\paragraph{On the sign of the hopping derivative.}
Take a ring of $N$ identical atoms of mass $M$ at positions $na+u_n$, where $a$ is the spacing, $u_n$ is a displacement along the chain and $u_{n+N}=u_n$. Each atom carries one orbital, with annihilation operator $c_n$. The model rests on four premises. The orbitals are orthonormal. They move with their atoms, and the electronic Hamiltonian is a function of the instantaneous positions. The on-site energy is a constant, set to zero. Hopping connects nearest neighbours, with a matrix element $-t(r)$ that depends on the bond length $r$ alone. Spin is conserved and its label is suppressed.

With $\Delta_n=u_{n+1}-u_n$, Taylor's theorem gives
\begin{equation}
t(a+\Delta_n)=t-\alpha\Delta_n+O(\Delta_n^2),\qquad t\equiv t(a)>0,\qquad \alpha\equiv-t'(a).
\end{equation}
Thus $\alpha$ is the slope of the matrix element $-t(r)$, and it is positive when stretching weakens the bond. To first order in the displacements,
\begin{equation}\label{eq:H}
H=-\sum_n\bigl[t-\alpha(u_{n+1}-u_n)\bigr]\bigl(c^\dagger_{n+1}c_n+c^\dagger_nc_{n+1}\bigr)=H_0+H_{\rm ep},
\end{equation}
where $H_{\rm ep}$ is the part proportional to $\alpha$.

\paragraph{On the Fourier convention.}
The phase of the vertex depends on the convention, which we fix as
\begin{equation}\label{eq:fourier}
c_n=\frac{1}{\sqrt N}\sum_k e^{ikna}c_k,\qquad \frac1N\sum_n e^{i(k-k')na}=\delta_{kk'} .
\end{equation}
The wave number $k$ runs over the multiples of $2\pi/(Na)$ in one Brillouin zone, and $\delta_{kk'}$ compares wave numbers modulo $2\pi/a$. Folding a sum $k+q$ back into the zone changes none of the exponentials, so umklapp processes are contained in the formulas below. Substitution into $H_0$ gives
\begin{equation}
H_0=\sum_kE_k\,c_k^\dagger c_k,\qquad E_k=-t\bigl(e^{-ika}+e^{ika}\bigr)=-2t\cos ka .
\end{equation}

\paragraph{On the origin of the square root.}
Let the lattice be harmonic, with a given spring constant $\kappa$ between neighbours. The equation of motion $M\ddot u_n=\kappa(u_{n+1}-2u_n+u_{n-1})$ is solved by waves $e^{iqna}$ of frequency
\begin{equation}\label{eq:omega}
\omega_q=2\sqrt{\kappa/M}\,\bigl|\sin(qa/2)\bigr| .
\end{equation}
The unitary transformation $u_n=N^{-1/2}\sum_qQ_qe^{iqna}$ separates the lattice Hamiltonian into oscillators of mass $M$. An oscillator has the ground-state mean square amplitude $\hbar/(2M\omega_q)$, and its coordinate is the square root of this quantity times a sum of Bose operators. Hence
\begin{equation}\label{eq:u}
u_n=\sum_{q\ne0}\ell_q\,e^{iqna}B_q,\qquad B_q=b_q+b^\dagger_{-q},\qquad \ell_q=\sqrt{\frac{\hbar}{2NM\omega_q}},
\end{equation}
with $[b_q,b^\dagger_{q'}]=\delta_{qq'}$. The label $-q$ on the creation operator makes $B_q^\dagger=B_{-q}$, as a Hermitian $u_n$ requires. The omitted coordinate $q=0$ is the centre of mass, which cancels from every $\Delta_n$.

\paragraph{On the step from bonds to Bloch states.}
Each term of $H_{\rm ep}$ is a product of a bond stretch and a bond operator. By \eqref{eq:u} and \eqref{eq:fourier} these are
\begin{align}
\Delta_n&=\sum_{q\ne0}\ell_qB_q\,e^{iqna}\bigl(e^{iqa}-1\bigr),\\
c^\dagger_{n+1}c_n+c^\dagger_nc_{n+1}&=\frac1N\sum_{k,k'}e^{i(k-k')na}\bigl(e^{-ik'a}+e^{ika}\bigr)c^\dagger_{k'}c_k .
\end{align}
The two terms in the last bracket come from hopping to the right and to the left across the same bond. In the product the site index appears as $e^{i(k+q-k')na}$, so the sum over $n$ cancels the factor $1/N$ and sets $k'=k+q$. The two brackets then multiply out to
\begin{align}
\bigl(e^{iqa}-1\bigr)\bigl(e^{-i(k+q)a}+e^{ika}\bigr)
&=e^{-ika}+e^{i(k+q)a}-e^{-i(k+q)a}-e^{ika}\nonumber\\
&=2i\bigl[\sin((k+q)a)-\sin ka\bigr].
\end{align}
The coupling is therefore
\begin{equation}
H_{\rm ep}=\sum_{k}\sum_{q\ne0}g(k,q)\,c^\dagger_{k+q}c_k\bigl(b_q+b^\dagger_{-q}\bigr),
\end{equation}
with the vertex
\begin{equation}\label{eq:g}
g(k,q)=2i\alpha\sqrt{\frac{\hbar}{2NM\omega_q}}\,\bigl[\sin((k+q)a)-\sin ka\bigr].
\end{equation}
It is the amplitude for an electron to pass from $k$ to $k+q$ by absorbing a phonon $q$ or emitting a phonon $-q$. The difference of sines can be written as a product,
\begin{equation}\label{eq:gprod}
g(k,q)=4i\alpha\,\ell_q\,\sin\frac{qa}{2}\,\cos\Bigl[\Bigl(k+\frac q2\Bigr)a\Bigr].
\end{equation}
The sine measures how much the wave stretches a bond. The cosine is the bond factor of the two electron states, taken at their mean wave number.

\paragraph{On the factor $i$ and the factor $2$.}
Taking the adjoint of $H_{\rm ep}$ and relabelling the sums shows that Hermiticity requires $g(k+q,-q)=g(k,q)^*$. Exchanging the initial and final states reverses the sign of the bracket in \eqref{eq:g}, and complex conjugation reverses the sign of $i$, so the condition is met.

The magnitude can be checked on the frozen pattern $u_n=(-1)^nu$, with $N$ a multiple of four. Here $\ell_qB_q$ is replaced by $u$ at $q=\pi/a$, and \eqref{eq:g} gives the matrix element $-4i\alpha u\sin ka$. It connects the degenerate states $k=\pm\pi/(2a)$ and splits them by $8|\alpha u|$. In real space the same pattern makes the hoppings alternate between $t_1=t+2\alpha u$ and $t_2=t-2\alpha u$. A cell of two sites has the levels $\pm|t_1+t_2e^{2ika}|$, whose separation at $k=\pi/(2a)$ is $2|t_1-t_2|=8|\alpha u|$, in agreement with the vertex.

\paragraph{On the vanishing at long wavelength.}
A rigid translation $u_n\to u_n+u$ changes no bond length and so leaves $H$ unchanged. Differentiating with respect to $u$ gives the sum rule
\begin{equation}\label{eq:sumrule}
\sum_n\frac{\partial H}{\partial u_n}=0 .
\end{equation}
The ratio $g/\ell_q$ is a matrix element of $\sum_ne^{iqna}\,\partial H/\partial u_n$, which reduces to this sum at $q=0$. That accounts for the factor $\sin(qa/2)$ in \eqref{eq:gprod}. The amplitude $\ell_q$, however, diverges as $|q|^{-1/2}$, so the two factors have to be combined before the limit is taken. Inserting \eqref{eq:omega} yields
\begin{equation}
N|g(k,q)|^2=\frac{4\hbar\alpha^2}{\sqrt{\kappa M}}\,\Bigl|\sin\frac{qa}{2}\Bigr|\,\cos^2\Bigl[\Bigl(k+\frac q2\Bigr)a\Bigr].
\end{equation}
On a long ring $\sqrt N g$ therefore tends to zero as $|q|^{1/2}$ when $\cos ka\ne0$, and as $|q|^{3/2}$ when $\cos ka=0$. The argument applies to a branch whose displacement pattern becomes a rigid translation as $q\to0$. For a branch in which the atoms of a cell move against one another, \eqref{eq:sumrule} imposes no zero.

The vertex of the ring rises from zero as $q^{1/2}$ for $ka=0$ and $ka=\pi/4$, but only as $q^{3/2}$ for $ka=\pi/2$, as the plot of $\sqrt N\,|g(k,q)|$ against $q$ at fixed $\alpha$, $\kappa$ and $M$ shows. The zeros at finite $q$ come from the bond factor, which vanishes where $(k+q/2)a=\pi/2$. The state $ka=\pi/2$, the most weakly coupled at long wavelength, reaches the largest possible value, $2|\alpha|\hbar^{1/2}(\kappa M)^{-1/4}$, at the zone boundary.

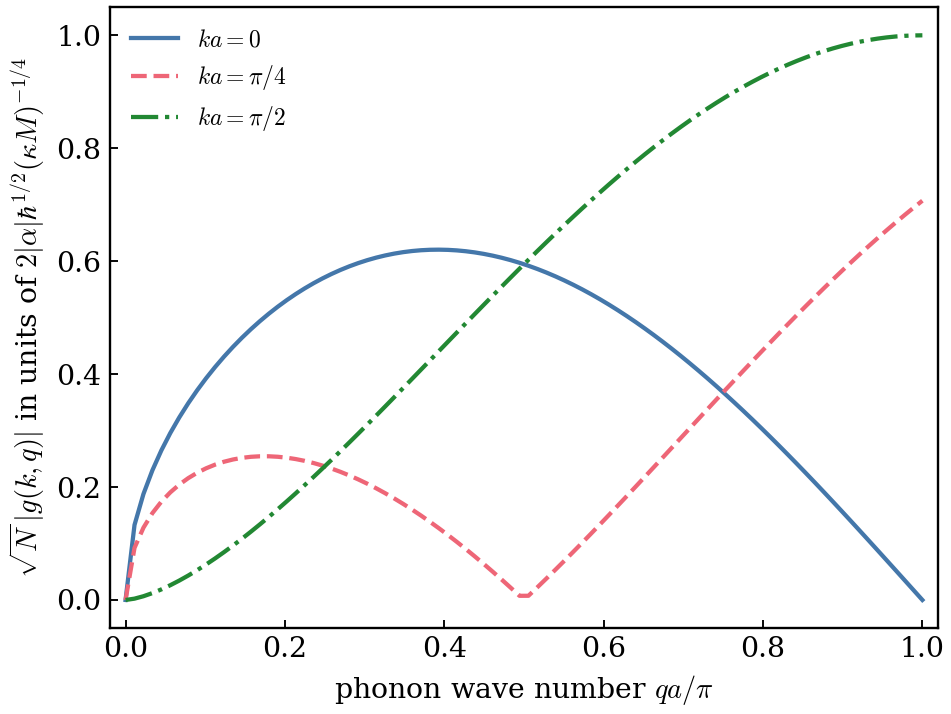

\paragraph{On what is held fixed in the deformation potential.}
Stretch the ring uniformly by a strain $\epsilon$, so that $\Delta_n=\epsilon a$ on every bond. The periodic boundary condition fixes the phase advance per site at a multiple of $2\pi/N$, whatever the circumference. A given state thus keeps its value of $ka$, where $k$ and $a$ refer to the unstrained ring, and its energy becomes $-2(t-\alpha a\epsilon)\cos ka$. The deformation potential, defined as the shift of this level per unit strain, is
\begin{equation}\label{eq:D}
D(k)=\frac{\partial E_k}{\partial\epsilon}\bigg|_{ka}=2\alpha a\cos ka .
\end{equation}
The vertex contains the same quantity. Expanding \eqref{eq:g} in $q$ gives
\begin{equation}
\frac{g(k,q)}{\ell_q}=iq\,D(k)+O(q^2).
\end{equation}
By \eqref{eq:u}, $iq\ell_qB_q$ is the Fourier amplitude of the strain $\partial u/\partial x$, so a long wave couples to the electron as $D(k)$ times the local strain. Differentiating at fixed physical wave number would replace $\cos ka$ by $\cos[ka(1+\epsilon)]$ and add $2tka\sin ka$ to \eqref{eq:D}. That term survives at $\alpha=0$, where the Hamiltonian does not change, because it compares two different states.

At half filling the Fermi wave number is $k_F=\pi/(2a)$ and $D(k_F)=0$. Backscattering across the Fermi sea has $g(-k_F,2k_F)=4i\alpha\ell_{2k_F}\sin k_Fa$, which is nonzero there. A vanishing deformation potential thus does not imply a vanishing coupling at the Fermi level.

\paragraph{On giving up orthonormality.}
Now drop the first premise, and let $H$ and $S$ denote the Hamiltonian and overlap matrices of the moving orbitals, with $S$ positive definite. The levels solve $H\psi=ES\psi$. A static displacement changes both matrices, to $H^{(0)}+\delta H$ and $S^{(0)}+\delta S$. Collect the unperturbed eigenvectors as the columns of a matrix $C$, normalised so that
\begin{equation}
C^\dagger S^{(0)}C=1,\qquad C^\dagger H^{(0)}C=\mathcal E,
\end{equation}
where $\mathcal E$ is diagonal with entries $E_m$. Write $\delta\tilde H=C^\dagger\delta H\,C$ and $\delta\tilde S=C^\dagger\delta S\,C$.

Fermion operators with canonical anticommutators belong to an orthonormal basis, so we need a matrix $X$ with $X^\dagger SX=1$ in the displaced lattice. Put $X=C(1+Y)$, with $Y$ of first order in the displacement. Orthonormality then reads $Y+Y^\dagger+\delta\tilde S=0$. This fixes the Hermitian part of $Y$ and leaves the rest free:
\begin{equation}
Y=-\tfrac12\delta\tilde S+W,\qquad W^\dagger=-W .
\end{equation}
In this basis the Hamiltonian is $X^\dagger HX=\mathcal E+V$, with $V=\delta\tilde H+Y^\dagger\mathcal E+\mathcal EY$ to first order. Its elements are
\begin{equation}\label{eq:V}
V_{mn}=\delta\tilde H_{mn}-\tfrac12(E_m+E_n)\,\delta\tilde S_{mn}+(E_m-E_n)\,W_{mn}.
\end{equation}
The matrix $W$ describes a displacement-dependent rotation among orthonormal bases. Between states of different energy, $V_{mn}$ depends on it, and the basis has to be stated together with the vertex. Between states of equal energy it drops out. If both states lie at the Fermi level $E_F$, with eigenvectors $\psi_m$ and $\psi_n$, then
\begin{equation}\label{eq:EF}
V_{mn}=\psi_m^\dagger\bigl(\delta H-E_F\,\delta S\bigr)\psi_n
\end{equation}
for every choice of $W$. The replacement of $\delta H$ by $\delta H-E_F\,\delta S$ therefore holds to first order in the displacement, for $E_m=E_n=E_F$, and with eigenvectors normalised by $\psi^\dagger S^{(0)}\psi=1$.

\paragraph{On why the overlap term cannot be left out.}
Give the chain unit on-site overlap and a neighbour overlap $s-\eta\Delta_n$, with $|s|<1/2$. The unperturbed overlap matrix has the eigenvalues $S_k=1+2s\cos ka>0$. The band becomes $E_k=-2t\cos ka/S_k$, and the normalised eigenvectors have the components $e^{ikna}/\sqrt{NS_k}$. The matrix $\delta S$ has the same pattern as $\delta H$, with $-\eta$ in place of $\alpha$, so the sum that led to \eqref{eq:g} can be reused. For $E_k=E_{k+q}=E_F$, equation \eqref{eq:EF} gives
\begin{equation}\label{eq:gS}
g(k,q)=2i\,\ell_q\,\frac{\alpha+E_F\eta}{\sqrt{S_kS_{k+q}}}\,\bigl[\sin((k+q)a)-\sin ka\bigr].
\end{equation}
Now add a constant $E_0$ to all energies. In a non-orthogonal basis this means $H\to H+E_0S$, which sends $\alpha\to\alpha-E_0\eta$ and $E_F\to E_F+E_0$. The slope $\alpha$ thus depends on the zero of energy, whereas the combination $\alpha+E_F\eta$ in \eqref{eq:gS} does not.

\paragraph{On carrying the result to the $E_{2g}$ mode of graphene.}
Model graphene as a honeycomb lattice of $N$ cells, each with two atoms $A$ and $B$ of mass $M$, under the four original premises. The bonds from an $A$ atom to its neighbours have length $d$ and directions
\begin{equation}
\mathbf e_1=(0,1),\qquad \mathbf e_2=\bigl(-\tfrac{\sqrt3}{2},-\tfrac12\bigr),\qquad \mathbf e_3=\bigl(\tfrac{\sqrt3}{2},-\tfrac12\bigr),
\end{equation}
and the cell area is $\Omega=3\sqrt3\,d^2/2$. Here $t=t(d)$ and $\alpha=-t'(d)$. The $E_{2g}$ mode at $\Gamma$ is the in-plane motion $\mathbf u_B=-\mathbf u_A=\mathbf w/2$, the same in every cell. Threefold symmetry makes its restoring force isotropic, so both polarisations have one frequency $\omega$.

The length of bond $j$ becomes $|d\,\mathbf e_j+\mathbf w|=d+\mathbf e_j\cdot\mathbf w+O(w^2)$. With Bloch phases referred to the undisplaced positions, the off-diagonal element of the $2\times2$ Hamiltonian is
\begin{equation}
H_{AB}(\mathbf k)=-\sum_{j=1}^3\bigl(t-\alpha\,\mathbf e_j\cdot\mathbf w\bigr)e^{id\,\mathbf k\cdot\mathbf e_j}.
\end{equation}
At $\mathbf K=(4\pi/(3\sqrt3\,d),0)$ the three phases are $0$, $-2\pi/3$ and $2\pi/3$, so that
\begin{equation}\label{eq:sums}
\sum_je^{id\,\mathbf K\cdot\mathbf e_j}=0,\qquad \sum_j\mathbf e_j\,e^{id\,\mathbf K\cdot\mathbf e_j}=\tfrac32\,(i,1).
\end{equation}
Put $\mathbf k=\mathbf K+\mathbf p$ with $pd\ll1$, and keep the terms linear in $\mathbf p$ or in $\mathbf w$, without their product. Then $H_{AB}=\tfrac32td\,(p_x-ip_y)+\tfrac32\alpha\,(w_y+iw_x)$. In terms of Pauli matrices acting on the sublattice index,
\begin{equation}\label{eq:dirac}
H=\hbar v\,(\sigma_xp_x+\sigma_yp_y)+\tfrac32\alpha\,(\sigma_xw_y-\sigma_yw_x),\qquad \hbar v=\tfrac32td .
\end{equation}
A frozen $\mathbf w$ moves the band crossing to $\mathbf p=-(\alpha/td)(w_y,-w_x)$ and splits the two levels at $\mathbf K$ by $3|\alpha|\,|\mathbf w|$. The coupling is finite at zero phonon wave vector because this motion changes bond lengths.

By the first sum in \eqref{eq:sums}, a nearest-neighbour overlap would leave $S^{(0)}=1$ at $\mathbf K$. With the Fermi level at the crossing and the zero of energy placed there, \eqref{eq:EF} reduces to $\delta H$. The vertex at $\mathbf K$ is then unchanged by the overlap, provided $\alpha$ refers to that zero.

\paragraph{On the normalisation with two atoms per cell.}
Each of the $2N$ atoms moves with speed $|\dot{\mathbf w}|/2$, so the kinetic energy is $\tfrac12(NM/2)|\dot{\mathbf w}|^2$. The coordinate $\mathbf w$ is therefore an oscillator of mass $NM/2$. For the polarisation at angle $\theta$ to the $x$ axis,
\begin{equation}
\mathbf w=w_0\,(\cos\theta,\sin\theta)\,(b+b^\dagger),\qquad w_0=\sqrt{\frac{\hbar}{NM\omega}} .
\end{equation}
Inserting this into \eqref{eq:dirac} gives the coupling $g_0(\sigma_x\sin\theta-\sigma_y\cos\theta)(b+b^\dagger)$, with
\begin{equation}\label{eq:g0}
g_0=\tfrac32\,\alpha\,w_0=\tfrac32\,\alpha\sqrt{\frac{\hbar}{NM\omega}} .
\end{equation}
For $\mathbf p=p(\cos\varphi,\sin\varphi)$ the unperturbed states are $(1,\pm e^{i\varphi})/\sqrt2$, with energies $\pm\hbar vp$. The $AB$ element of the coupling matrix is $g_0(\sin\theta+i\cos\theta)$, and taking it between these states gives
\begin{equation}\label{eq:gband}
g_{++}=-g_{--}=g_0\sin(\theta-\varphi),\qquad g_{+-}=g_{-+}^*=-ig_0\cos(\theta-\varphi).
\end{equation}
The mean of $|g|^2$ over the four pairs of bands is independent of both angles:
\begin{equation}\label{eq:mean}
\langle|g|^2\rangle=\frac{g_0^2}{2}=\frac{9\hbar\alpha^2}{8NM\omega}.
\end{equation}

\paragraph{On how $N$ leaves a rate.}
Take a large sheet at zero temperature, with the lower band full and the upper band empty, and treat the coupling by Fermi's golden rule. A phonon at $\Gamma$ decays by lifting an electron from $-\hbar vp$ to $+\hbar vp$, with amplitude $g_{+-}$. Real hoppings imply $H_{AB}(-\mathbf k)=H_{AB}(\mathbf k)^*$, so the valley at $-\mathbf K$ contributes as much as that at $\mathbf K$. Valley and spin together give a factor $4$. The density of allowed wave vectors is $N\Omega/(2\pi)^2$, and the width $\gamma=\hbar/\tau$ for a phonon lifetime $\tau$ is
\begin{equation}
\gamma=2\pi\cdot4\,\frac{N\Omega}{(2\pi)^2}\int_0^{2\pi}\!\mathrm d\varphi\;g_0^2\cos^2(\theta-\varphi)\int_0^\infty\!p\,\mathrm dp\;\delta(\hbar\omega-2\hbar vp).
\end{equation}
The angular integral is $\pi g_0^2$ and the radial one is $\hbar\omega/(2\hbar v)^2$. With \eqref{eq:g0} and the expressions for $\Omega$ and $\hbar v$,
\begin{equation}\label{eq:gamma}
\gamma=\frac{N\Omega\,g_0^2\,\hbar\omega}{2(\hbar v)^2}=\frac{3\sqrt3}{4}\,\frac{\hbar^2\alpha^2}{Mt^2}.
\end{equation}
The factor $N$ from the number of final states cancels the $1/N$ in $g_0^2$, and the frequency and the bond length cancel as well. The premises were a linear band at the resonant wave number, $pd=\hbar\omega/(3t)\ll1$, and weak coupling, $\gamma\ll\hbar\omega$.

\paragraph{On the size of the vertex.}
Take $M=12$ amu, and assume for the model a hopping $t=2.8$ eV, a phonon energy $\hbar\omega=0.2$ eV and a slope $\alpha$ between 4.5 and 6 eV/\AA. The zero-point amplitude of the relative coordinate is then $\sqrt N\,w_0=0.0417$ \AA, and the resonant states lie at $pd=0.0238$. Equations \eqref{eq:g0}, \eqref{eq:mean} and \eqref{eq:gamma} give the following values for the model at the two ends of the range.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha$ (eV/\AA) & $\sqrt N\,g_0$ (eV) & $N\langle|g|^2\rangle$ (eV$^2$) & $\gamma$ (meV) & $\tau$ (ps)\\
\hline
4.5 & 0.282 & 0.0397 & 1.17 & 0.563\\
6 & 0.376 & 0.0705 & 2.08 & 0.317\\
\hline
\end{tabular}
\end{center}
At the upper end $\gamma/\hbar\omega=0.0104$, so both small parameters of \eqref{eq:gamma} stay below one tenth throughout the range. Across it the $E_{2g}$ vertex, linear in the hopping derivative, grows by a factor of 1.33, and the width, quadratic in it, by a factor of 1.78.